Growth-rate time lag of a reactive stagnant layer

Notation and premises

A gas layer of thickness d lies on a growing silicon film. x runs from the outer edge (x = 0) to the film surface (x = d). Fluxes towards the film are positive.

c(x,t)   precursor molecules per volume
c₀       value of c at the outer edge for t > 0
D        diffusion coefficient of the precursor in the carrier gas
k_s      first-order surface rate constant (length per time), k_s > 0
N        silicon atoms per volume of film
h(t)     film thickness: deposited silicon atoms per area, divided by N
G        growth rate dh/dt
B        k_s d/D, a pure number

Premises:
- The layer is isothermal and has no flow normal to the surface.
- The precursor is dilute and does not react in the gas.
- D, k_s and d are constant in time. The advance of the surface is left out of d.
- Each consumed molecule adds one silicon atom to the film.
- The layer is empty at t = 0. From then on its outer edge is held at c₀.

PROBLEM 1. Equations of the layer

Write the balance in the gas, the conditions at both edges, and the growth rate.

Solution

Fick's law gives the flux J = −D ∂c/∂x. A slice between x and x + dx gains J(x) − J(x + dx) per area and time. Hence

   ∂c/∂t = D ∂²c/∂x²,   0 < x < d.   (1)

At the outer edge and at the start,

   c(0,t) = c₀ for t > 0,   c(x,0) = 0.   (2)

The surface stores no precursor in this model, so the arriving flux equals the consumed flux:

   −D ∂c/∂x = k_s c   at x = d.   (3)

One atom per consumed molecule gives

   G(t) = k_s c(d,t)/N,   h(0) = 0.   (4)

PROBLEM 2. Steady state

Find the steady profile c_ss(x) and the steady growth rate G_ss.

Solution

With ∂c/∂t = 0 the profile is a straight line, c_ss = c₀ − a x. Condition (3) reads

   D a = k_s (c₀ − a d).

Solving for the slope, a = k_s c₀/(D + k_s d) = (c₀/d) B/(1 + B). Thus

   c_ss(x) = c₀ [1 − (B/(1 + B)) x/d],   c_ss(d) = c₀/(1 + B),   (5)

   G_ss = k_s c₀/[N(1 + B)].   (6)

The factor 1/(1 + B) is the ratio of surface to edge concentration. It tends to 1 for B → 0, and then G_ss → k_s c₀/N, which no longer contains D. This is the kinetic limit.

PROBLEM 3. The lag as an integral

Let u(x,t) = c_ss(x) − c(x,t) be the deficit against the steady state. Express h(t) through u at the surface, and define the lag. Assume for now that u(d,t) can be integrated over all t > 0; Problem 4 supplies the decay.

Solution

By (4), G(t) = (k_s/N)[c_ss(d) − u(d,t)] = G_ss [1 − u(d,t)/c_ss(d)]. Integration from 0 to t gives

   h(t) = G_ss [t − ∫₀ᵗ u(d,t′) dt′/c_ss(d)].

Split the integral into the whole range minus the part beyond t:

   h(t) = G_ss [t − t_lag + ε(t)],   (7)

   t_lag = ∫₀^∞ u(d,t′) dt′/c_ss(d),   (8)

   ε(t) = ∫ₜ^∞ u(d,t′) dt′/c_ss(d).   (9)

Since ε(t) → 0 for t → ∞, the thickness approaches the line G_ss (t − t_lag). This line meets the time axis at t_lag.

PROBLEM 4. How fast the line is reached

Expand u in decaying modes. Find ε(t) and a bound on it.

Solution

Subtracting (1) to (3) from their steady forms gives

   ∂u/∂t = D ∂²u/∂x²,   u(0,t) = 0,   d ∂u/∂x = −B u at x = d,   u(x,0) = c_ss(x).   (10)

Try u = X(x) exp(−λDt), so that X″ = −λX. This is a regular Sturm–Liouville problem: its λ are real and its modes are orthogonal and complete. Multiply X″ = −λX by X and integrate by parts:

   ∫₀ᵈ X′² dx + (B/d) X(d)² = λ ∫₀ᵈ X² dx.

So λ > 0. Put λ = μ²/d². The condition at x = 0 leaves X = sin(μx/d), and the one at x = d requires

   μ cos μ + B sin μ = 0,   or   tan μ = −μ/B.   (11)

For μ > 0 the right side is negative and falling. Each rising branch of the tangent below zero therefore meets it once, and there is one root μₙ in each interval (n − 1/2)π < μₙ < nπ, n = 1, 2, 3, …

Coefficients. With y = x/d and s = sin(μy), Green's identity for c_ss and s reads

   ∫₀¹ (c_ss s″ − c_ss″ s) dy = [c_ss s′ − c_ss′ s]₀¹.

Here c_ss″ = 0 and s″ = −μ²s. Both functions obey f′ = −B f at y = 1, so the upper limit gives zero. The lower limit gives −c₀μ. Therefore

   ∫₀¹ c_ss s dy = c₀/μ.

The norm is ∫₀¹ s² dy = 1/2 − sin μ cos μ/(2μ). From (11), cos μ = −B sin μ/μ and sin²μ = μ²/(μ² + B²), so

   ∫₀¹ s² dy = (μ² + B² + B)/[2(μ² + B²)].

The quotient of the two integrals is the coefficient of the mode. At the surface, sin μₙ = (−1)ⁿ⁺¹ μₙ/√(μₙ² + B²). Hence for t > 0

   u(d,t) = 2c₀ Σₙ (−1)ⁿ⁺¹ [√(μₙ² + B²)/(μₙ² + B² + B)] exp(−μₙ² D t/d²).   (12)

Integrate from t to ∞ and divide by c_ss(d) = c₀/(1 + B):

   ε(t) = 2(1 + B)(d²/D) Σₙ (−1)ⁿ⁺¹ Eₙ(t),   (13)

   Eₙ(t) = √(μₙ² + B²) exp(−μₙ² D t/d²)/[μₙ² (μₙ² + B² + B)].

Bound. Let q = μ² + B². The factor √q/(q + B) falls with q when q > B. This holds at every root, because μ² > π²/4 and B² − B + π²/4 > 0. The other factors of Eₙ fall with μ as well. The series alternates with falling terms, so

   0 < ε(t) < 2(1 + B)(d²/D) E₁(t).   (14)

The thickness thus lies above its asymptote and closes in on it with the time constant d²/(μ₁²D). "Late" means that t is several of these time constants.

The deficit is also integrable at early times: by the maximum principle c stays between 0 and c₀, so u(d,t) is bounded. Both integrals in Problem 3 exist.

PROBLEM 5. The lag in closed form

Evaluate (8) without summing the series. Use the first moment M(t) = ∫₀ᵈ x u(x,t) dx.

Solution

Differentiate M, insert (10) and integrate by parts twice:

   dM/dt = D ∫₀ᵈ x ∂²u/∂x² dx = D [x ∂u/∂x − u]₀ᵈ.

The lower limit vanishes because u(0,t) = 0. At x = d, d ∂u/∂x = −B u. So

   dM/dt = −D(1 + B) u(d,t).   (15)

The weight x was chosen for this: it leaves the surface deficit as the one unknown on the right.

Integrate (15) over all t > 0. M starts at ∫₀ᵈ x c_ss dx and ends at zero, since all modes decay:

   ∫₀^∞ u(d,t) dt = [1/(D(1 + B))] ∫₀ᵈ x c_ss(x) dx.   (16)

With (5),

   ∫₀ᵈ x c_ss dx = c₀d² [1/2 − B/(3(1 + B))] = c₀d² (3 + B)/[6(1 + B)].

Insert this in (16) and divide by c_ss(d) = c₀/(1 + B). One factor 1 + B cancels:

   t_lag = [d²/(6D)] (3 + B)/(1 + B).   (17)

Together with (7), the late-time thickness is

   h(t) → G_ss (t − t_lag),   G_ss = k_s c₀/[N(1 + B)].   (18)

PROBLEM 6. Kinetic and transport limits

(a) Between which values does t_lag lie?
(b) What relative error arises if t_lag is replaced by its kinetic limit?
(c) Confirm the kinetic limit from the mode series.

Solution

(a) Write (3 + B)/(1 + B) = 1 + 2/(1 + B). This falls steadily from 3 at B → 0 to 1 at B → ∞. Hence

   d²/(6D) < t_lag < d²/(2D).

The upper value belongs to the kinetic limit, the lower one to the transport limit. A faster surface reaction shortens the lag, by at most a factor 3.

B runs along the logarithmic axis of the figure, which shows t_lag from (17) in units of d²/D, with d and D held fixed. The curve falls from the kinetic value 1/2 towards the transport value 1/6 and is halfway between them at B = 1.

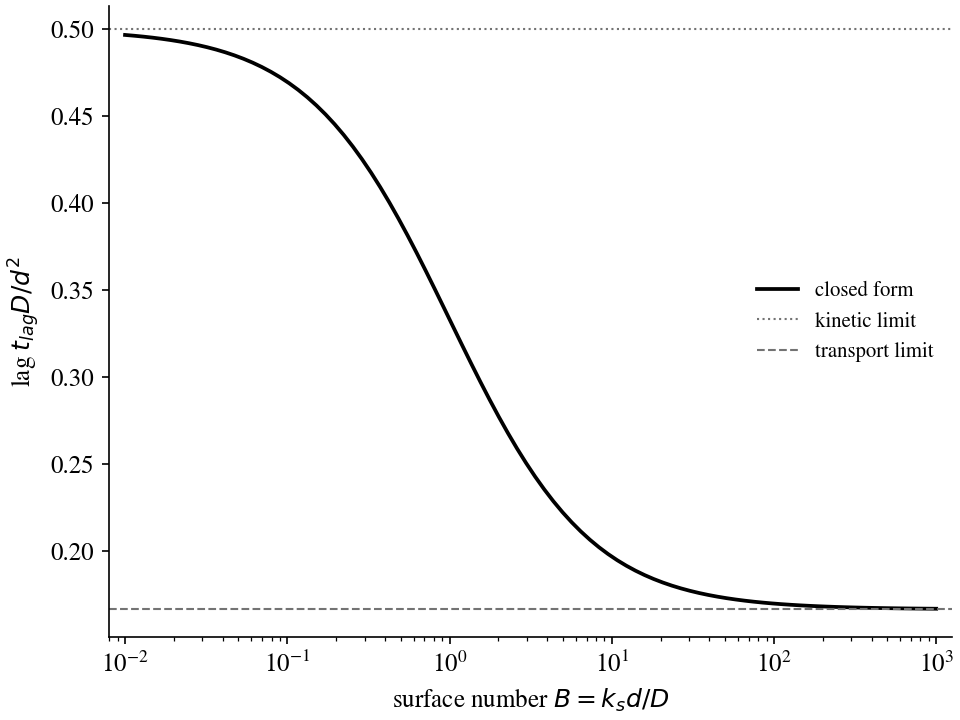

(b) Let t_kin = d²/(2D). Then

   t_kin/t_lag − 1 = 3(1 + B)/(3 + B) − 1 = 2B/(3 + B) < 2B/3.   (19)

The kinetic form overestimates the lag, and the relative error is of first order in B.

(c) For B → 0 the roots of (11) tend to μₙ = (n − 1/2)π, and (13) at t = 0 becomes

   t_lag = (2d²/D) Σₙ (−1)ⁿ⁺¹/μₙ³ = (16d²/(π³D)) Σₙ (−1)ⁿ⁺¹/(2n − 1)³.

The last sum is π³/32, so t_lag = d²/(2D), in agreement with (17).

In this limit k_s drops out of the lag, while D drops out of the steady rate. The slope of the late line then carries k_s, and its intercept carries D.

PROBLEM 7. Closing the supply

The edge is held at c₀ for a time τ and at zero afterwards. Find the final thickness, the part of it grown after closing, and the fraction of the stored precursor that ends in the film.

Solution

Equations (1) to (4) are linear. The response to the pulse is the step response minus the same response delayed by τ. For t > τ the thickness is h(t) − h(t − τ), with h from (7):

   h(t) − h(t − τ) = G_ss [τ + ε(t) − ε(t − τ)] → G_ss τ.   (20)

The lag cancels in the final thickness for every τ. At the moment of closing the film measures G_ss [τ − t_lag + ε(τ)]. The part grown afterwards is therefore

   G_ss [t_lag − ε(τ)],

which tends to G_ss t_lag for a late closing.

In steady state the layer stores, per area,

   S = ∫₀ᵈ c_ss dx = c₀d (2 + B)/[2(1 + B)].

The film takes N G_ss t_lag = c₀d B(3 + B)/[6(1 + B)²] of it. The fraction is

   φ = B(3 + B)/[3(1 + B)(2 + B)] < B/2.   (21)

The inequality follows from 2(3 + B) < 3(1 + B)(2 + B). The rest, 1 − φ, leaves through the outer edge. For small B most of the stored gas is thus flushed out, not deposited.

PROBLEM 8. Silane in hydrogen in the kinetic limit

Apply the result to a model of silicon growth from SiH₄ in H₂ at 600 °C. The SiH₄ partial pressure at the outer edge steps from zero to 50 Pa. The model parameters are assumed:

   d = 1 cm   (assumed)
   D = 5 cm²/s   (assumed)
   k_s = 0.1 cm/s   (assumed)
   N = 5 × 10²² cm⁻³   (assumed)

(a) Find B, G_ss and t_lag.
(b) Is the line (18) reached after 1 s?
(c) How long must the supply stay on until the film measures 5 nm?
(d) What happens to rate and lag if k_s is doubled?
(e) How much silicon is deposited after a late closing of the supply?

Solution

(a) The temperature is T = 873.15 K. The ideal gas law, with p₀ the partial pressure, gives

   c₀ = p₀/(k_B T) = 4.15 × 10¹⁵ cm⁻³.

The surface number is

   B = k_s d/D = 0.0200.

This is below 1/20, so the model lies on the kinetic side. From (6) and (17),

   G_ss = 0.0813 nm/s = 4.88 nm per minute,

   t_lag = 0.0987 s.

The kinetic form d²/(2D) gives 0.100 s. It is too long by 1.32 %, as (19) requires.

(b) The first root of (11) is μ₁ = 1.583, and the time constant d²/(μ₁²D) is 0.0798 s. The bound (14) at t = 1 s is

   ε < 3.66 × 10⁻⁷ s.

Relative to t − t_lag this is 4.1 × 10⁻⁷. The line is reached to that accuracy. At later times the bound is smaller and t − t_lag is larger, so the relative deviation keeps within this value.

At t = 1 s the thickness is 0.0733 nm, against 0.0813 nm without the lag. The lag removes the fraction t_lag/t = 9.87 % of G_ss t at this time. The fraction falls as 1/t. By the definition of h, these thicknesses are deposited atoms per area divided by N, so they remain defined for less than one atomic layer.

(c) Solve (18) for the time:

   t = h/G_ss + t_lag = 61.48 s + 0.10 s = 61.58 s.

The lag adds a fixed time to the exposure, whatever the desired late-time thickness.

(d) Doubling k_s doubles B. The steady rate rises by the factor

   2(1 + B)/(1 + 2B) = 1.96.

The lag becomes 0.0974 s, which is shorter by 1.3 %. In this model the surface reaction sets the rate, and diffusion across the layer sets the delay.

(e) After a late closing the film gains

   N G_ss t_lag = 4.01 × 10¹³ silicon atoms per cm²,

or 0.00803 nm in thickness. By (21) this is 0.977 % of the SiH₄ stored in the layer. The final thickness is G_ss τ by (20): the silicon missing at the moment of closing arrives while the layer empties.